The linear Jahn–Teller constant of an Eg term in the point-charge crystal field

1. Model, conventions and result

A metal ion is fixed at the origin. Six ligands, each a point charge −Ze with Z > 0 and e the elementary charge, lie on the positive and negative x, y and z axes, at the distance R in the regular octahedron. Their positions are parameters of the electronic Hamiltonian, as in the Born–Oppenheimer separation. We use SI units and write κ = Ze²/(4πε₀), so that an electron at a distance d from a ligand has the potential energy κ/d.

The electron is restricted to one d shell, and spin–orbit coupling is left out. With r the distance from the origin and n the unit vector of direction, the orbitals are f(r)Y(n)/√(4π). The real radial function f is common to all five and obeys ∫f²r² dr = 1; each angular factor Y has mean square 1 on the unit sphere. We take f to be unchanged when the ligands move, and to vanish beyond a radius smaller than every metal–ligand distance. The moments ⟨r^k⟩ = ∫f²r^(k+2) dr define the energies

I_k = κ⟨r^k⟩/R^(k+1).   (1)

The angular factors of the eg pair are

Y_θ = (√5/2)(3n_z² − 1),   Y_ε = (√15/2)(n_x² − n_y²),   (2)

and those of the t2g orbitals are √15 n_x n_y, √15 n_y n_z and √15 n_z n_x.

In a distortion of Eg symmetry, both ligands on the axis i move outward by the same amount u_i, with

u_x = −Q_θ/√12 + Q_ε/2,
u_y = −Q_θ/√12 − Q_ε/2,
u_z = 2Q_θ/√12.   (3)

The six displacements add up to zero, and their squares add up to ρ² = Q_θ² + Q_ε². The coordinates are thus normalised lengths, without mass weighting, and a positive Q_θ lengthens the octahedron along z. The three coordinate planes remain mirror planes. Both eg orbitals are even under all three reflections, whereas each t2g orbital is odd under a different pair of them. The ligand field therefore mixes no t2g orbital with any other d orbital, and the eg pair has a 2 × 2 Hamiltonian of its own.

We write matrices row by row in the basis (θ, ε). Each derivation will show that the part of this Hamiltonian linear in the distortion has the form

H₁ = F [[−Q_θ, Q_ε], [Q_ε, Q_θ]],   (4)

with eigenvalues ±Fρ. Equations (2) to (4) fix the size and sign of the linear constant F. The results to be derived are

F = (√3/2R)[(12/7)I₂ + (25/21)I₄],   (5)

Δ = 10Dq = (5/3)I₄,   (6)

where √3/2R stands for √3/(2R), and Δ is the height of the eg level above the t2g level in the regular octahedron.

2. First derivation: adding the matrices of single ligands

The plan is to diagonalise the field of one ligand about its own bond, express the result in the basis (2), add the six matrices and differentiate with respect to the bond lengths.

One ligand. Place a ligand at the distance s, and let μ be the cosine of the angle between n and the bond. Since r < s wherever f differs from zero, the generating function of the Legendre polynomials gives

κ/√(s² + r² − 2rsμ) = κ Σ_k r^k P_k(μ)/s^(k+1).

This potential is symmetric about the bond. It is therefore diagonal in the angular momentum component m along the bond, and its eigenvalues depend on |m|. We call them e_σ, e_π and e_δ for |m| = 0, 1 and 2. Integration of the orbital densities over the azimuth leaves the following distributions of μ, each normalised to 1 on the interval from −1 to 1:

w_σ = (5/8)(3μ² − 1)²,
w_π = (15/4)μ²(1 − μ²),
w_δ = (15/16)(1 − μ²)².

These are even polynomials of degree four. They are orthogonal to every P_k with odd k or with k > 4, so the series ends after the ranks 0, 2 and 4. The averages of P₂ = (3μ² − 1)/2 and P₄ = (35μ⁴ − 30μ² + 3)/8 follow from those of μ² and μ⁴, which are integrals of polynomials:

σ:  ⟨μ²⟩ = 11/21,  ⟨μ⁴⟩ = 3/7,  ⟨P₂⟩ = 2/7,  ⟨P₄⟩ = 2/7;
π:  ⟨μ²⟩ = 3/7,  ⟨μ⁴⟩ = 5/21,  ⟨P₂⟩ = 1/7,  ⟨P₄⟩ = −4/21;
δ:  ⟨μ²⟩ = 1/7,  ⟨μ⁴⟩ = 1/21,  ⟨P₂⟩ = −2/7,  ⟨P₄⟩ = 1/21.

At s = R the three energies are

e_σ = I₀ + (2/7)I₂ + (2/7)I₄,
e_π = I₀ + (1/7)I₂ − (4/21)I₄,
e_δ = I₀ − (2/7)I₂ + (1/21)I₄.   (7)

At another distance each I_k is multiplied by (R/s)^(k+1). The difference g = e_σ − e_δ is therefore

g(s) = (4/7)I₂(R/s)³ + (5/21)I₄(R/s)⁵.   (8)

The common basis. For a ligand on the z axis, θ is the σ orbital and ε is a δ orbital. For a ligand on the x axis, the σ orbital has the angular factor (√5/2)(3n_x² − 1). With n_x² + n_y² + n_z² = 1 this equals −(1/2)Y_θ + (√3/2)Y_ε. The eg combination orthogonal to it is proportional to n_y² − n_z², which is a δ orbital about x. For the y axis, the σ orbital is −(1/2)Y_θ − (√3/2)Y_ε, and its partner is again of δ type.

Within the eg pair, a ligand on the axis i thus contributes e_δ times the unit matrix plus gΠ_i, where Π_i projects on the σ orbital of that axis:

Π_x = [[1/4, −√3/4], [−√3/4, 3/4]],
Π_y = [[1/4, √3/4], [√3/4, 3/4]],
Π_z = [[1, 0], [0, 0]].

With two ligands on each axis, and with the unit matrix understood in the first term, the Hamiltonian of the pair is

H = 2 Σ_i [e_δ(R + u_i) + g(R + u_i)Π_i].   (9)

The regular octahedron. The three projectors add up to 3/2 times the unit matrix. At zero distortion both eg orbitals therefore have the energy 6e_δ + 3g = 3e_σ + 3e_δ. The orbital with angular factor √15 n_x n_y is of π type about x and y and of δ type about z, so its energy is 4e_π + 2e_δ; cyclic exchange of the axes gives the same for the other two t2g orbitals. Hence

Δ = 3e_σ − 4e_π + e_δ.   (10)

On inserting (7), the coefficient of I₀ is 3 − 4 + 1 = 0, that of I₂ is (6 − 4 − 2)/7 = 0, and that of I₄ is (18 + 16 + 1)/21 = 5/3. This proves (6).

The linear term. Expand (9) to first order in the u_i, with a prime for the derivative with respect to bond length. The term in e_δ′ is multiplied by u_x + u_y + u_z = 0 and drops out, which leaves H₁ = 2g′(R) Σ_i u_i Π_i. By (3), the elements of the sum are

θθ:  u_z + (u_x + u_y)/4 = (√3/4)Q_θ,
εε:  (3/4)(u_x + u_y) = −(√3/4)Q_θ,
θε:  (√3/4)(u_y − u_x) = −(√3/4)Q_ε.

This is the form (4), with

F = −(√3/2)g′(R).   (11)

Differentiating (8) brings down a factor −3/R in the rank-2 term and −5/R in the rank-4 term:

g′(R) = −(1/R)[(12/7)I₂ + (25/21)I₄].

Substitution in (11) gives (5).

3. Second derivation: the force of the electron cloud on the ligands

We now treat the electron as the source of the field and the ligands as test charges. The method is to solve Poisson's equation for the cloud of an arbitrary real eg state and to find the work that its field does in the distortion. No result of Section 2 is used.

Force and matrix element. Consider the state ψ = cos χ |θ⟩ + sin χ |ε⟩. It does not depend on the ligand positions at fixed χ. As in the Hellmann–Feynman theorem, the derivative of its energy is then the expectation value of the derivative of the Hamiltonian. For a Coulomb interaction, minus this derivative is the classical force of the charge cloud on the ligand. If T_i is the outward force on either ligand of the axis i in the regular octahedron, then

⟨ψ|H₁|ψ⟩ = −2(T_x u_x + T_y u_y + T_z u_z).   (12)

The matrix H₁ is real and symmetric, so its expectation values for all χ determine it.

The charge density. By (2), the angular factor of ψ is the value on the unit sphere of the polynomial

q = A_x x² + A_y y² + A_z z²,

A_x = (√5/2)(−cos χ + √3 sin χ),
A_y = (√5/2)(−cos χ − √3 sin χ),
A_z = √5 cos χ.

The coefficients add up to zero, so ∇²q = 0. Their squares satisfy

A_x² + A_y² + A_z² = 15/2,
2A_z² − A_x² − A_y² = (15/2) cos 2χ,
A_x² − A_y² = −(5√3/2) sin 2χ.   (13)

The charge density is −e f(r)² p(n)/(4π), with p = q². A homogeneous quartic polynomial has a unique decomposition

p = r⁴h₀ + r²h₂ + h₄,

in which h_k is a homogeneous polynomial of degree k with ∇²h_k = 0. On the unit sphere h_k is a spherical harmonic of rank k. The three parts can be found by differentiation. Since ∇²r⁴ = 20r², ∇²(r²h₂) = 14h₂ and ∇²r² = 6,

∇²p = 20r²h₀ + 14h₂,   ∇²∇²p = 120h₀.   (14)

For p = q² we have ∇²p = 2|∇q|² = 8 Σ_i A_i² x_i², where x_i stands for x, y or z. A second Laplacian gives 16 Σ_i A_i² = 120. Therefore

h₀ = 1,   h₂ = (4/7) Σ_i A_i² x_i² − (10/7)r².

At the point where the axis i meets the unit sphere, p equals A_i², and h₄ follows by subtraction. The values on that axis are

h₂(i) = (4A_i² − 10)/7,   h₄(i) = 3(A_i² + 1)/7.   (15)

The potential of the cloud. Each part of the density produces an electrostatic potential v_k(r)h_k(n). With primes now denoting derivatives with respect to r, Poisson's equation becomes

(r²v_k′)′ − k(k + 1)v_k = e r²f²/(4πε₀).

After multiplication by r^k, the left side is the derivative of r^(k+2)v_k′ − k r^(k+1)v_k. This expression vanishes at the origin for a regular solution. Outside the cloud, the solution that decays at infinity is v_k = C_k/r^(k+1), and the expression equals −(2k + 1)C_k. Integration from the origin to a point outside the cloud therefore gives

C_k = −e⟨r^k⟩/[4πε₀(2k + 1)].

A ligand of charge −Ze at the distance s in the direction n has the energy

U = κ[1/s + ⟨r²⟩h₂(n)/(5s³) + ⟨r⁴⟩h₄(n)/(9s⁵)].   (16)

The three terms are its interactions with the charge, the quadrupole moment and the hexadecapole moment of the cloud.

The forces. The outward force is −∂U/∂s at s = R. Using (1) and then (15),

T_i = (1/R)[I₀ + (3/5)h₂(i)I₂ + (5/9)h₄(i)I₄] = T₀ + bA_i²,

where

T₀ = (1/R)[I₀ − (6/7)I₂ + (5/21)I₄],
b = (1/R)[(12/35)I₂ + (5/21)I₄].

The force T₀ is the same on all six ligands and does no work in the distortion (3). For the remainder, (3) and (13) give

2 Σ_i T_i u_i = b[(2A_z² − A_x² − A_y²)Q_θ/√3 + (A_x² − A_y²)Q_ε]
= (5√3/2)b(Q_θ cos 2χ − Q_ε sin 2χ).

By (12), then,

⟨ψ|H₁|ψ⟩ = (5√3/2)b(−Q_θ cos 2χ + Q_ε sin 2χ).

The matrix (4) has the expectation value F(−Q_θ cos 2χ + Q_ε sin 2χ). The two agree for all χ, Q_θ and Q_ε when

F = (5√3/2)b = (√3/2R)[(12/7)I₂ + (25/21)I₄],

which is (5). The sign has a direct meaning. In the state θ, A_z² = 5 and A_x² = A_y² = 5/4, so the cloud pushes harder on the two axial ligands than on the other four, and an elongation along z lowers its energy.

The cubic splitting. The energy of an orbital in the regular octahedron is the sum of (16) over the six ligands. For any harmonic quadratic h₂, the sum of its values on the three axes is half its Laplacian, which is zero. The quadrupole term thus cancels for every d orbital. For an eg state, (13) and (15) give Σ_i h₄(i) = 9/2, and the energy is 6I₀ + (2/9)(9/2)I₄ = 6I₀ + I₄.

For a t2g orbital take p = 15x²y². Then ∇²p = 30(x² + y²), and (14) gives h₀ = 1. This p vanishes on all three axes, so h₄(i) = −1 − h₂(i) and Σ_i h₄(i) = −3. The energy is 6I₀ − (2/3)I₄. The difference between the two levels is (5/3)I₄, which is (6).

This also shows why rank 2 enters F although it is absent from Δ. The cubic splitting adds the quadrupole terms of the three axes with equal weights. The coordinate Q_θ weights the quadrupole forces in the ratio −1 : −1 : 2, and by (13) and (15) the combination 2h₂(z) − h₂(x) − h₂(y) equals (30/7) cos 2χ, which is nonzero for both orbitals θ and ε.

4. What each route assumes

Both routes use clamped nuclei, one d shell with a fixed radial function, no spin–orbit coupling, a regular octahedron as the reference geometry, and an expansion to first order in the coordinates (3). They differ in where the electrostatic premises enter.

The first route has two stages. Equations (9) to (11) need a ligand field that is a sum of six one-ligand operators, each with the symmetry of a cylinder about its bond, including the mirror planes through the bond, and each the same function of its own bond length. The Coulomb law plays no part in this stage. Equations (10) and (11) therefore hold for any functions e_σ(s), e_π(s) and e_δ(s), whatever interaction produces them. Since (10) can be written as 3g = Δ + 4(e_π − e_δ), they imply

F = −(1/√12) d/dR [Δ + 4(e_π − e_δ)].   (17)

Thus F equals −(dΔ/dR)/√12 if and only if e_π − e_δ is stationary with respect to the bond length. For point charges, (7) gives e_π − e_δ = (3/7)I₂ − (5/21)I₄, and this difference carries the whole rank-2 part of (17).

The second stage, (7) and (8), brings in the point charge and the absence of overlap between cloud and ligand. If the latter premise is dropped, the Legendre series contains r_<^k/r_>^(k+1), with r_< and r_> the smaller and the larger of r and s. The angular averages are unchanged, and I_k is replaced by

J_k(s) = κ ∫ f²r² [r_<^k/r_>^(k+1)] dr.

Then Δ = (5/3)J₄(R) and F = −(√3/2)[(4/7)J₂′(R) + (5/21)J₄′(R)]. The fractions 4/7 and 5/21 come from the angular form of the d orbitals; the further factors 3 and 5 in (5) come from confining the cloud inside the ligand distance.

The second route is electrostatic from its first step. It assumes that a ligand acts on the electron through its charge, so that the electronic state enters through its density. It needs no classification of orbitals about each bond and no change of basis. Instead it uses Poisson's equation, and the reality of H₁ to recover a matrix from expectation values. The d character of the orbital makes the angular density a quartic polynomial and ends (16) at rank 4. The absence of overlap allows the exterior solution to be used at the ligands. That solution is harmonic, so by the mean-value theorem a rigid, spherically symmetric ligand charge that does not overlap the cloud has the same energy as a point charge at its centre. Equations (5) and (6) hold for such ligands as well.

In their final forms both routes rest on the same physical premises. Their agreement checks the coefficients and the sign in (5); it does not test those premises.

5. Size of the rank-2 term and a model of Ni³⁺ in Al₂O₃

Write F = F₂ + F₄ for the two terms of (5). By (1) and (6),

F₄ = (5√3/14)Δ/R,   F₂/F₄ = (36/25)R²⟨r²⟩/⟨r⁴⟩.   (18)

Wherever f differs from zero, r⁴ < R²r², so ⟨r⁴⟩ < R²⟨r²⟩ and F₂/F₄ > 36/25. For every radial function allowed by the premises, the term that is absent from the cubic splitting is the larger part of F. The values of Δ and R fix F₄, but F₂ requires the independent moment ⟨r²⟩.

For Ni³⁺, with seven d electrons, we impose the configuration t2g⁶eg¹ as a premise and leave out mixing with other configurations. Its term is ²Eg. Each ligand adds 2(2e_π + e_δ) to the energy of the filled t2g subshell. The first-order change of the total is proportional to the sum of the six displacements and vanishes. With fixed orbitals, the repulsion between the electrons is independent of the distortion and equal in the two components of the term. The linear constant of the ²Eg term is therefore the one-electron constant (5).

To set the length scale, take the compiled lattice constants of corundum, a = 4.7589 Å and c = 12.991 Å (Lallet 2009), whose hexagonal cell has the volume V = (√3/2)a²c. The model assumes N = 18 anions in this volume, rearranged into an ideal close packing with the metal ion in a regular octahedral hole. In such a packing the anion spacing is √2 R and the volume per anion is 2R³, so

R = [V/(2N)]^(1/3) = 1.92 Å.

We further assume Z = 2, ⟨r²⟩ = 0.30 Å² and ⟨r⁴⟩ = 0.20 Å⁴. These moments satisfy ⟨r²⟩² < ⟨r⁴⟩ < R²⟨r²⟩, as a cloud inside the ligand distance requires. The following values belong to this model and not to the material:

I₂ = 1.22 eV,   I₄ = 0.221 eV,
e_σ − e_δ = 0.750 eV,   10Dq = 0.368 eV,
F₂ = 0.944 eV/Å,   F₄ = 0.119 eV/Å,   F = 1.06 eV/Å.

The rank-2 term supplies 89 percent of F.

To obtain a static distortion, represent all terms of second order by an elastic energy Kρ²/2, with an assumed K = 10 eV/Å², and omit higher orders. The two adiabatic surfaces are then Kρ²/2 ± Fρ. The lower one has a circle of minima of radius ρ₀ and depth E_JT:

ρ₀ = F/K = 0.106 Å,   E_JT = F²/(2K) = 56.4 meV.

At the point Q_θ = ρ₀, Q_ε = 0 of this circle the electron occupies θ. The two axial bonds are longer by ρ₀/√3 = 0.061 Å, and the four equatorial bonds are shorter by ρ₀/√12 = 0.031 Å. With the same K and the rank-4 term alone, the depth would be 0.70 meV. Including the rank-2 term multiplies it by (1 + F₂/F₄)² = 80 and leaves 10Dq unchanged.

The plot below shows the two surfaces Kρ²/2 ± Fρ of the model along the line Q_ε = 0, where ρ = |Q_θ|, at fixed K = 10 eV/Å², once with the full F and once with F₄ alone. With the full F the lower surface falls to −E_JT at Q_θ = ±ρ₀, the two points where this line crosses the circle of minima. With F₄ alone the two surfaces stay close together, and the minima, at Q_θ = ±0.012 Å, are too shallow to be seen on this scale.

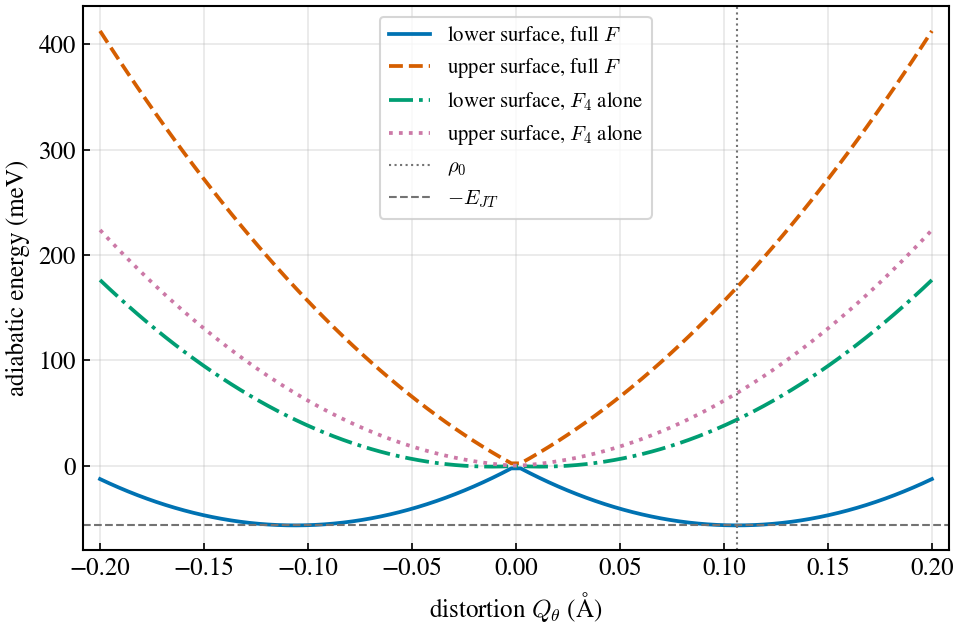

